Dear colleague,

Your vertical furnace has a gas residence time of 5 min, and your oxide grows at a rate proportional to the oxidant pressure to the power 0.6. Suppose the oxidant valve is open for 60 min. The tube fills gradually after the valve opens and empties gradually after it closes, so the open time of the valve can differ from the time for which the wafers effectively oxidize. My question to you is this: if you change one condition and leave the others alone, does the effective time rise or fall, and by how much? The changes are

\begin{enumerate}
\item the total gas flow is doubled throughout;
\item the flow is doubled in the purge alone;
\item the flow is doubled in the fill alone;
\item the pressure exponent is raised;
\item the pulse is shortened;
\item the oxidant pressure at the inlet is halved;
\item growth is stopped before the purge is complete.
\end{enumerate}

I first derive the result for the reference case, which is adapted below where a change requires it. For each change I then give a prediction by reasoning, followed by the calculation.

\section*{The result}

Let the tube have gas volume $V$ and volumetric flow $Q$, counted at tube temperature and pressure, both of which are held constant. The gas is well mixed, and I leave the oxidant consumed by the wafers out of the balance. With $p$ the oxidant partial pressure in the tube and $p_{\mathrm{in}}$ that in the inlet gas,
\begin{equation}
\tau\,\frac{dp}{ds}=p_{\mathrm{in}}-p,\qquad \tau=\frac{V}{Q},
\label{balance}
\end{equation}
where $s$ is the time since the valve opened. The tube starts free of oxidant. The inlet pressure is $p_0$ for $0<s<t$ and zero afterwards, so
\begin{equation}
\frac{p}{p_0}=
\left\{
\begin{array}{ll}
1-e^{-s/\tau}, & 0\le s\le t,\\[2pt]
\left(1-e^{-t/\tau}\right)e^{-(s-t)/\tau}, & s\ge t.
\end{array}
\right.
\label{pressure}
\end{equation}

Growth is in the linear regime: the thickness $x$ obeys $dx/ds=k\,p^m$, with $m>0$ and with $k$ independent of time, thickness and pressure. I define the effective time $t_{\mathrm{eff}}$ as the time at the full pressure $p_0$ that grows the same oxide:
\begin{equation}
\Delta x=k\,p_0^m\,t_{\mathrm{eff}},\qquad
t_{\mathrm{eff}}=\int_0^\infty\left(\frac{p}{p_0}\right)^m ds .
\label{definition}
\end{equation}
The upper limit says that the wafers stay at temperature until the oxidant has been flushed out.

Take $t\gg\tau$. During the fill, the growth lost against full pressure is worth the time
\begin{equation}
\tau\int_0^\infty\left[1-\left(1-e^{-u}\right)^m\right]du
=\tau\int_0^1\frac{1-z^m}{1-z}\,dz=\tau H(m),
\label{deficit}
\end{equation}
where $u=s/\tau$ and $z=1-e^{-u}$. The last step is Euler's integral for the harmonic number of real argument, $H(m)=\psi(m+1)+\gamma$, with $\psi$ the digamma function and $\gamma$ Euler's constant. After the valve closes, the pressure decays from $p_0$ and the tail contributes
\begin{equation}
\tau\int_0^\infty e^{-mu}\,du=\frac{\tau}{m}.
\label{tail}
\end{equation}
The sum is
\begin{equation}
t_{\mathrm{eff}}=t+E,\qquad
E=\tau\left[\frac1m-H(m)\right].
\label{result}
\end{equation}
I call $E$ the excess. It is a contest between a gain, the tail $\tau/m$, and a loss, the fill deficit $\tau H(m)$.

For your furnace the tail is worth 8.33 min and the deficit 3.52 min. The excess is 4.82 min, and the effective time is 64.8 min. With an assumed growth rate of 0.1 nm/min at full pressure, the model grows 6.48 nm, of which 0.482 nm belongs to the excess. This is the reference case for every change below.

\section*{1. The flow is doubled throughout}

\textit{Reasoning.} Doubling $Q$ at constant tube pressure, temperature and inlet composition halves $\tau$. The fill and the purge both run twice as fast, so the gain and the loss both halve. Their difference must halve too. Since the excess is positive, the effective time falls.

\textit{Calculation.} Equation (\ref{result}) is proportional to $\tau$ at fixed $m$. The excess becomes 2.41 min, and the effective time falls by 2.41 min.

\section*{2. The flow is doubled in the purge alone}

\textit{Reasoning.} Now the tail halves while the fill deficit stays. The effective time falls again. It falls further than in the first change, because there the smaller deficit gave part of the loss back. A purge that is faster by itself is therefore the stronger lever.

\textit{Calculation.} Let $\tau_{\mathrm{on}}$ be the residence time while the valve is open and $\tau_{\mathrm{off}}$ the one after it closes. Equations (\ref{deficit}) and (\ref{tail}) each contain their own residence time, so
\begin{equation}
E=\frac{\tau_{\mathrm{off}}}{m}-\tau_{\mathrm{on}}H(m).
\label{twotimes}
\end{equation}
With $\tau_{\mathrm{off}}=\tau/2$ and $\tau_{\mathrm{on}}=\tau$, the excess is 0.650 min, a fall of 4.17 min.

Equation (\ref{twotimes}) also tells you how to remove the excess. It vanishes for
\begin{equation}
\tau_{\mathrm{off}}=m\,H(m)\,\tau_{\mathrm{on}} .
\label{cancel}
\end{equation}
For your exponent this means a purge residence time of 2.11 min, or a purge flow 2.37 times the fill flow. The valve time then equals the effective time, although neither transient has disappeared.

\section*{3. The flow is doubled in the fill alone}

\textit{Reasoning.} It is tempting to say that a faster gas exchange must bring the effective time closer to the valve time. Here it does the reverse. The faster fill removes part of the loss and leaves the whole gain, so the excess grows.

\textit{Calculation.} With $\tau_{\mathrm{on}}=\tau/2$ and $\tau_{\mathrm{off}}=\tau$, equation (\ref{twotimes}) gives an excess of 6.58 min, a rise of 1.76 min. Because (\ref{twotimes}) is linear in the two residence times, this rise and the fall found in the second change add up to the fall found in the first.

\section*{4. The pressure exponent is raised}

\textit{Reasoning.} Keep the gas flow as it was and suppose that a different growth process has a larger $m$. At every pressure between zero and $p_0$, the factor $(p/p_0)^m$ becomes smaller. The fill therefore loses more and the tail gains less. Both effects lower the effective time.

The shorter tail alone gives a lower bound on the fall. Going from $m$ to $m'>m$ costs at least $\tau(1/m-1/m')$. For an exponent of 0.8 this is 2.08 min.

The sign of the excess follows from the case $m=1$. Linear growth weighs each unit of oxidant exposure equally, and the exposure missing during the fill is the oxidant stored in the tube, which is paid back during the purge. The excess is then zero. Since it falls as $m$ rises, it is positive for $m<1$ and negative for $m>1$.

As the exponent rises, the tail shrinks and the fill deficit grows, until the two cross at $m=1$ and the excess changes sign. The curves show the two terms of (\ref{result}) and their difference against $m$, with the residence time held at 5 min and the pulse long enough to fill the tube.

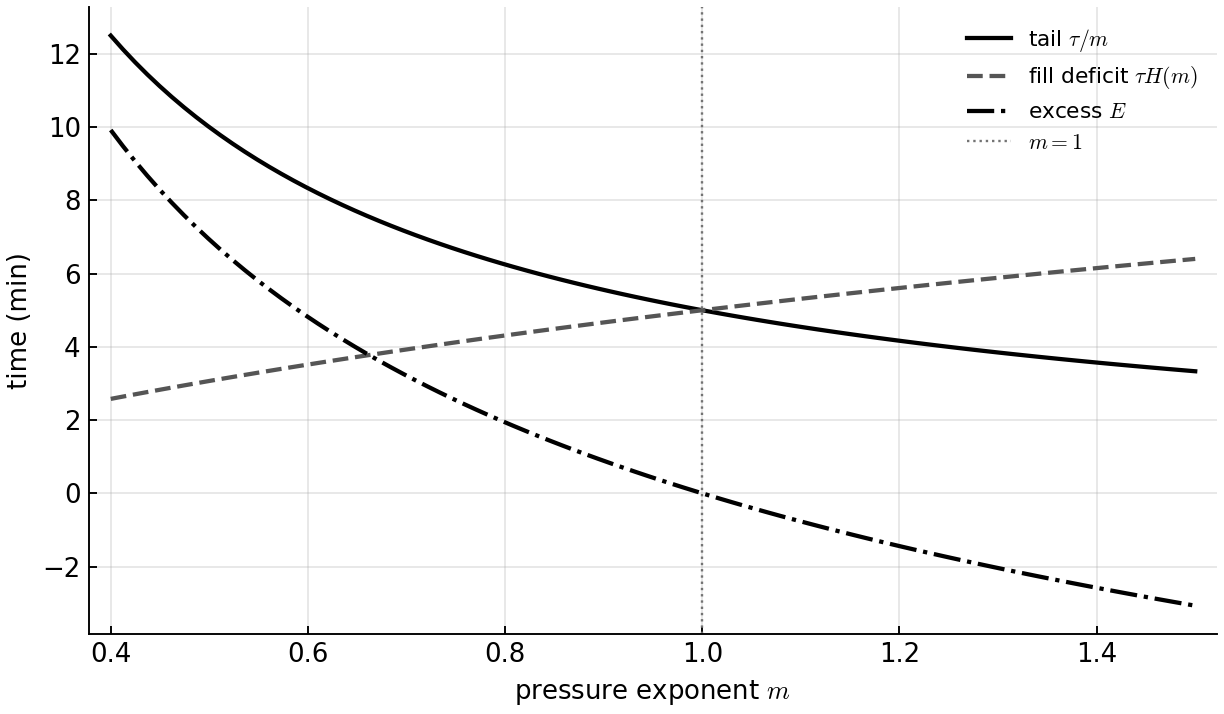

\textit{Calculation.} At an exponent of 0.8, equation (\ref{result}) gives an excess of 1.94 min. The fall is 2.88 min, above the bound, and the difference is the growth of the fill deficit. At $m=1$ we have $H(1)=1$ and $E=0$. At an exponent of 1.2 the effective time is shorter than the valve time by 1.44 min.

\section*{5. The pulse is shortened}

\textit{Reasoning.} As long as $t\gg\tau$, the tube has time to fill. The two transients then do not know how long the plateau between them lasts. Halving the pulse leaves the excess in minutes as it was, but doubles it as a fraction of the valve time.

A pulse as short as the residence time violates the premise of (\ref{result}), and we must return to (\ref{definition}). Write $y=1-e^{-t/\tau}$ for the relative pressure at the moment the valve closes. For any $t$,
\begin{equation}
E(t)=\int_0^t\left(1-e^{-s/\tau}\right)^m ds+\frac{\tau}{m}\,y^m-t .
\label{finite}
\end{equation}
Since $dy/dt=(1-y)/\tau$, differentiation gives
\begin{equation}
\frac{dE}{dt}=y^m+y^{m-1}(1-y)-1=y^{m-1}-1 .
\label{slope}
\end{equation}
For $0<m<1$ this is positive, so a shorter pulse has a smaller excess. For $m=1$ it is zero, and with $E(0)=0$ the excess vanishes for every pulse length.

The size of the shortfall can be bracketed as well. Let $D(t)=E(\infty)-E(t)$ and $q=e^{-t/\tau}$. Integrating (\ref{slope}) from $t$ to infinity with $w=e^{-s/\tau}$ gives
\begin{equation}
D(t)=\tau\int_0^q\frac{(1-w)^{m-1}-1}{w}\,dw .
\label{shortfall}
\end{equation}
For $0<m<1$ the function $(1-w)^{m-1}$ is convex, so the integrand rises from $1-m$ at $w=0$ to its value at $w=q$. Hence
\begin{equation}
(1-m)\,\tau q\;<\;D(t)\;<\;\tau\left[(1-q)^{m-1}-1\right].
\label{bracket}
\end{equation}
For a pulse of 5 min, the shortfall must lie between 0.736 min and 1.01 min.

\textit{Calculation.} At half the reference pulse, 30 min, the shortfall from (\ref{shortfall}) is 0.298 s. The excess rises from 8.03 \% to 16.0 \% of the valve time. At 5 min the shortfall is 0.855 min, inside the bracket, and the excess is 3.96 min. The effective time of this short pulse is 8.96 min.

For the reference pulse itself, (\ref{shortfall}) gives 7.37 × 10⁻⁴ s. This is the amount by which (\ref{result}) overstates its effective time.

\section*{6. The inlet oxidant pressure is halved}

\textit{Reasoning.} Dilute the inlet gas so that $p_0$ halves while the total flow stays the same. Equation (\ref{balance}) is linear in pressure, so the whole history $p(s)$ is scaled down by one factor and $p/p_0$ does not change. The effective time contains $p/p_0$ alone and stays put. The oxide does become thinner, but by less than half, since $m<1$.

\textit{Calculation.} The excess remains 4.82 min. The thickness in (\ref{definition}) is multiplied by $2^{-m}$, which is 0.660. At the assumed growth rate, the grown oxide falls from 6.48 nm to 4.28 nm. If you read this thinner oxide as a shorter effective time, you count the pressure twice: it already stands in the factor $p_0^m$.

\section*{7. Growth is stopped before the purge is complete}

\textit{Reasoning.} Suppose that growth is stopped abruptly 10 min after the valve closes. Part of the tail is lost and the fill deficit stays, so the effective time falls.

For the size, note that the pressure decays with the time constant $\tau$, but the growth rate decays with $\tau/m$, which is 8.33 min. The stop comes later than one such time constant. Less than the fraction $1/e$ of the tail is therefore lost, which means less than 3.07 min. This is smaller than the reference excess, so the excess stays positive.

\textit{Calculation.} If growth stops at a time $s_c$ after the valve closes, the tail integral ends there:
\begin{equation}
E=\frac{\tau}{m}\left(1-e^{-m s_c/\tau}\right)-\tau H(m).
\label{cut}
\end{equation}
The lost part is 2.51 min, and the excess that remains is 2.31 min.

\section*{The answers together}

\begin{center}
\begin{tabular}{lll}
\hline
Single change & Excess $E$ (min) & Effective time\\
\hline
None (reference) & 4.82 & \\
Flow doubled throughout & 2.41 & falls\\
Flow doubled in the purge & 0.650 & falls\\
Flow doubled in the fill & 6.58 & rises\\
Exponent 0.8 & 1.94 & falls\\
Exponent 1.2 & $-$1.44 & falls\\
Pulse of 5 min & 3.96 & falls with the pulse\\
Inlet pressure halved & 4.82 & unchanged\\
Growth stopped after 10 min of purge & 2.31 & falls\\
\hline
\end{tabular}
\end{center}

To predict the sign of a change at fixed valve time, ask what it does to the tail and what it does to the fill deficit. A change that shortens the tail lowers the effective time, one that shortens the fill raises it, and one that shortens both by the same factor shrinks the excess by that factor.